# Evaporation rates of the Kossel solid-on-solid model

The one-species model of Ga-controlled GaAs(001) growth used here, which has no surface hops, needs two rates: how often a unit lands on a site, and how often a unit with a given number of bonds leaves. This guide derives both rates twice. Cover the text after each **Predict** and write your answer before reading on.

## The model and its conventions

Each unit stands for one Ga atom together with its arsenic. Arsenic is assumed to be in place whenever it is needed, so it carries no variable of its own. The units sit on a simple cubic lattice, which replaces the zinc-blende lattice in this model.

- The surface is a periodic square array of $M$ columns, at least three along each side. Column $i$ has integer height $H_i$, with no vacancies or overhangs.
- Each nearest-neighbour bond lowers the energy by $\phi>0$. An isolated unit at rest in the vapour has energy zero.
- The top unit of a column has $n$ bonds: one to the unit below and one to each of the four neighbouring columns that is at least as high. Hence $n=1,\dots,5$.
- The moves are the arrival of a unit on top of a column, at rate $k^+$, and the evaporation of a top unit, at rate $k^-(n)$. There are no surface hops.
- The supersaturation $\Delta\mu$ is the chemical potential of the vapour minus that of the bulk crystal. At $\Delta\mu=0$ the arrival rate per site is $k_{\rm eq}$.

The result to be derived is

$$k^-(n)=k_{\rm eq}\,e^{(3-n)\phi/k_BT},\qquad k^+=k_{\rm eq}\,e^{\Delta\mu/k_BT}.$$

**Predict.** Which top units evaporate at the rate $k_{\rm eq}$?

Those with $n=3$, for example the kink unit: one bond down, one to the step behind it and one along the step edge. Both derivations must explain why the number 3 appears.

## Derivation 1: equilibrium weights and detailed balance

This route finds the probabilities of surface shapes first and reads the rates from them.

### Step 1. Count the bonds

Count units and bonds relative to a flat crystal with all $H_i=0$. The number of units is $N=\sum_i H_i$. Two neighbouring columns touch along the height of the lower one, so the number of bonds is

$$B=\sum_i H_i+\sum_{\langle ij\rangle}\min(H_i,H_j),$$

where each neighbouring pair is counted once.

**Predict.** By how much does $B$ change when a unit lands on column $i$?

The first sum grows by 1. The term $\min(H_i,H_j)$ grows by 1 if $H_j\ge H_i+1$ and stays the same otherwise. The change is therefore $n$, the bond number of the newly landed unit.

Now use $\min(a,b)=\tfrac12(a+b-|a-b|)$. Every column belongs to four pairs, so the terms linear in height add up to $2N$, and

$$B=3N-\tfrac12\sum_{\langle ij\rangle}|H_i-H_j|.$$

The bond count has split into a bulk part, three bonds per unit, and a part that depends on the surface shape.

### Step 2. Write the equilibrium weight

Let the surface exchange units with a vapour at temperature $T$. Give every solid unit the same internal partition function, whatever its site. The grand canonical weight of a shape is then

$$w(H)=\zeta^{N}e^{\phi B/k_BT},$$

where the activity $\zeta$ is the product of $e^{\mu/k_BT}$ and the internal partition function. Inserting the bond count gives

$$w(H)=\left(\zeta e^{3\phi/k_BT}\right)^{N}\exp\left(-\frac{\phi}{2k_BT}\sum_{\langle ij\rangle}|H_i-H_j|\right).$$

### Step 3. Locate coexistence

**Predict.** Raise every column by one unit. What happens to the weight?

The height differences stay the same and $N$ grows by $M$. The weight is multiplied by $(\zeta e^{3\phi/k_BT})^M$. At coexistence of crystal and vapour, a crystal with one more layer is neither favoured nor disfavoured, so this factor equals 1:

$$\zeta_{\rm eq}=e^{-3\phi/k_BT}.$$

At fixed temperature the internal partition function is unchanged, hence $\zeta=\zeta_{\rm eq}e^{\Delta\mu/k_BT}$.

### Step 4. Balance one pair of moves

Let shape $H'$ arise from $H$ by the landing of a unit that then has $n$ bonds. The reverse move is the evaporation of that same unit. Detailed balance at $\Delta\mu=0$ demands

$$k_{\rm eq}\,w(H)=k^-(n)\,w(H').$$

**Predict.** What is $w(H')/w(H)$?

One unit and $n$ bonds have been added, so the ratio is $\zeta_{\rm eq}e^{n\phi/k_BT}=e^{(n-3)\phi/k_BT}$. Therefore

$$k^-(n)=k_{\rm eq}\,e^{(3-n)\phi/k_BT}.$$

The 3 is the number of bonds that the crystal gains per unit when a complete layer is added.

### Step 5. Supersaturate the vapour

Let the evaporation rate depend on the solid alone, so that it keeps its value when the vapour changes. An exchange with a vapour of activity $\zeta$ obeys the same pair relation, now with $\zeta$ in place of $\zeta_{\rm eq}$:

$$k^+=k^-(n)\,\zeta\,e^{n\phi/k_BT}
=k_{\rm eq}\,e^{(3-n)\phi/k_BT}\,e^{(-3\phi+\Delta\mu)/k_BT}\,e^{n\phi/k_BT}
=k_{\rm eq}\,e^{\Delta\mu/k_BT}.$$

The bond number cancels, in agreement with an arrival rate that is the same on every site. For $\Delta\mu>0$ each further layer multiplies the weight by $e^{M\Delta\mu/k_BT}>1$, so added layers are favoured.

## Derivation 2: two fluxes computed from mechanics

This route never imposes detailed balance. It calculates the escape rate from a bound site and the arrival rate from the vapour separately, and then compares them.

### Step 1. Describe a bound unit

A unit of mass $m$ with $n$ bonds moves classically in a well of depth $n\phi$. The well is harmonic with angular frequency $\omega$ in all three directions, and $\omega$ is the same for every site. With Planck's constant $h=2\pi\hbar$, the partition function measured from the bottom of the well is

$$q=\left[\frac1h\int_{-\infty}^{\infty}\!dp\,e^{-p^2/2mk_BT}\int_{-\infty}^{\infty}\!dx\,e^{-m\omega^2x^2/2k_BT}\right]^3=\left(\frac{k_BT}{\hbar\omega}\right)^3.$$

With the bottom at energy $-n\phi$, the full partition function of the bound unit is $q\,e^{n\phi/k_BT}$.

### Step 2. Compute the escape rate

Place a plane above the site, where the potential energy has risen to zero. The unit can leave through an area $A$ of this plane, the area of one surface site. Every outward crossing counts as an evaporation. In thermal equilibrium within the well, the outward flux is

$$k^-(n)=\frac{A}{h^3 q\,e^{n\phi/k_BT}}\int\!dp_x\,dp_y\,e^{-(p_x^2+p_y^2)/2mk_BT}\int_0^\infty\!dp_z\,\frac{p_z}{m}\,e^{-p_z^2/2mk_BT}.$$

**Predict.** What do the two momentum factors give?

The transverse integral is $2\pi mk_BT$, and the outward one is $k_BT$. Hence

$$k^-(n)=\frac{2\pi mA(k_BT)^2}{h^3q}\,e^{-n\phi/k_BT}=\frac{mA\omega^3}{4\pi^2k_BT}\,e^{-n\phi/k_BT}.$$

The prefactor is the same for all $n$, because $\omega$ and $A$ are.

### Step 3. Find the equilibrium vapour density

In the bulk, each unit has six neighbours and each bond is shared by two units, which leaves three bonds per unit. With independent vibrations and the pressure-volume term of the solid set to zero, the crystal's chemical potential is

$$\mu_{\rm c}=-3\phi-k_BT\ln q.$$

The vapour is an ideal gas of number density $\rho$. Its units carry the same internal degeneracy as in the solid, so this factor cancels. With $\lambda=h/\sqrt{2\pi mk_BT}$,

$$\mu_{\rm v}=k_BT\ln(\rho\lambda^3).$$

**Predict.** Which density makes the two chemical potentials equal?

$$\rho_{\rm eq}=\frac{e^{-3\phi/k_BT}}{q\lambda^3}.$$

### Step 4. Compute the arrival rate

Averaging the velocity component towards the surface over the Maxwell distribution gives the one-sided flux per area

$$\rho\int_0^\infty\!dv\,v\sqrt{\frac{m}{2\pi k_BT}}\,e^{-mv^2/2k_BT}=\rho\sqrt{\frac{k_BT}{2\pi m}}.$$

Let every arriving unit stick. A site of area $A$ then receives, at equilibrium,

$$k_{\rm eq}=A\rho_{\rm eq}\sqrt{\frac{k_BT}{2\pi m}}=\frac{2\pi mA(k_BT)^2}{h^3q}\,e^{-3\phi/k_BT}.$$

### Step 5. Compare

**Predict.** Divide the escape rate by this arrival rate. What survives?

The mass, site area and vibrational factor all cancel:

$$\frac{k^-(n)}{k_{\rm eq}}=e^{(3-n)\phi/k_BT}.$$

For a vapour at $\mu_{\rm c}+\Delta\mu$, the ideal-gas formula gives $\rho=\rho_{\rm eq}e^{\Delta\mu/k_BT}$. The arrival rate is proportional to $\rho$, so $k^+=k_{\rm eq}e^{\Delta\mu/k_BT}$. Here the 3 comes from half of the six bulk neighbours.

## What each route assumes

Both routes assume additive nearest-neighbour bonds, one temperature for solid and vapour, and the same vibrational factor for every solid unit.

| Question | Derivation 1 | Derivation 2 |
|---|---|---|
| How are the two rates linked? | Detailed balance for each pair of moves | Separate calculation of two fluxes |
| Why is arrival independent of the site? | Assumed | Equal site areas and complete sticking |
| What describes the solid unit? | An unspecified internal partition function | A classical harmonic well |
| What describes the vapour? | An activity | An ideal gas |
| Why does evaporation ignore the vapour? | Assumed | The well is in thermal equilibrium with the solid, and every outward crossing escapes |
| Is $k_{\rm eq}$ calculated? | No, it remains a parameter | Yes, from $m$, $A$, $\omega$, $\phi$ and $T$ |

The first route therefore covers any well shape that is common to all sites. The second adds a value for the time scale at the price of more detailed premises.

## Numbers for the growth model

Take a temperature of 900 K and an arrival rate of 1 per site per second. The moving unit has the mass of Ga, 69.72 amu. The remaining parameters are assumed: a bond energy $\phi$ of 1.0 eV, a site spacing of 4 Å with $A$ equal to its square, and a vibration frequency $\omega/2\pi$ of 5 THz. The results below belong to this model.

The thermal energy $k_BT$ is 77.6 meV. Derivation 2 gives an equilibrium vapour density of 8.89 × 10⁸ cm⁻³ and $k_{\rm eq}$ = 0.0186 s⁻¹.

**Predict.** Is the vapour supersaturated?

The chosen arrival rate exceeds $k_{\rm eq}$, so it is. Inverting the arrival formula gives

$$\Delta\mu=k_BT\ln\frac{k^+}{k_{\rm eq}},$$

which is 0.309 eV. The rates for the five kinds of top unit follow.

| $n$ | Example | $k^-(n)$ in s⁻¹ | $k^+/k^-(n)$ |
|---|---|---|---|
| 1 | Lone unit on a terrace | 2.94 × 10⁹ | 3.40 × 10⁻¹⁰ |
| 2 | Lone unit at a straight step | 7400 | 1.35 × 10⁻⁴ |
| 3 | Kink unit | 0.0186 | 53.8 |
| 4 | Unit within a straight step edge | 4.67 × 10⁻⁸ | 2.14 × 10⁷ |
| 5 | Unit within a complete layer | 1.17 × 10⁻¹³ | 8.52 × 10¹² |

The last column obeys

$$\frac{k^+}{k^-(n)}=\exp\left[\frac{\Delta\mu+(n-3)\phi}{k_BT}\right].$$

It passes through 1 at $n^*=3-\Delta\mu/\phi$, here 2.69. This value lies between 2 and 3: arrival outpaces evaporation at a kink, while a lone unit at a straight step leaves faster than the next one arrives on a given site.

Arrival at a fixed 1 per site per second is compared here with the evaporation of units with one, two and three bonds as the temperature varies, with $\phi$ = 1.0 eV and the mass, site spacing and vibration frequency held at the values above. At the chosen 900 K the arrival rate lies between $k^-(2)$ and $k^-(3)$. Sufficient heating lifts the kink rate $k^-(3)$ above it, while sufficient cooling brings $k^-(2)$ below it.

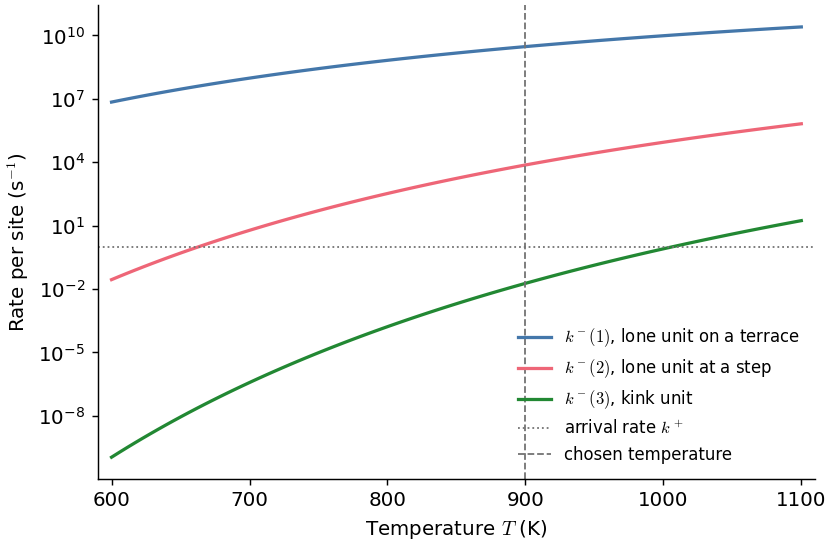

At a kink, the difference between the two rates is

$$k^+-k^-(3)=k_{\rm eq}\left(e^{\Delta\mu/k_BT}-1\right),$$

which is 0.981 s⁻¹ here. It vanishes at $\Delta\mu=0$ and changes sign there.

## Check yourself

**1. Peel off a layer.** A flat periodic surface has three by three columns. Remove its top layer row by row. What is the product of the nine evaporation rates?

*Answer.* The bond numbers are 5, 4, 3 in the first row, 4, 3, 2 in the second and 3, 2, 1 in the third. They add up to $3\times9$, so the exponents $(3-n)\phi/k_BT$ add up to zero. The product is $k_{\rm eq}^9$. Another order of removal gives the same product, because the total number of bonds broken is fixed by the initial and final surfaces.

**2. Freeze the neighbours.** Hold the four neighbours of one column at heights 1, 2, 2 and 4, with $\Delta\mu=0$. Which height of the column is most probable?

*Answer.* A unit added at height $s$ multiplies the weight by $e^{(n-3)\phi/k_BT}$. Up to height 1 it has $n=5$, and at height 2 it has $n=4$, so the weight rises. At height 3 it has $n=2$, and higher up $n$ is 2 or 1, so the weight falls. The most probable height is 2.

**3. Balance a straight step.** Which supersaturation makes arrival equal to the evaporation of a two-bond unit?

*Answer.* Setting $k^+=k^-(2)$ gives $\Delta\mu=\phi$. In the model above this requires an arrival rate of 7400 per site per second.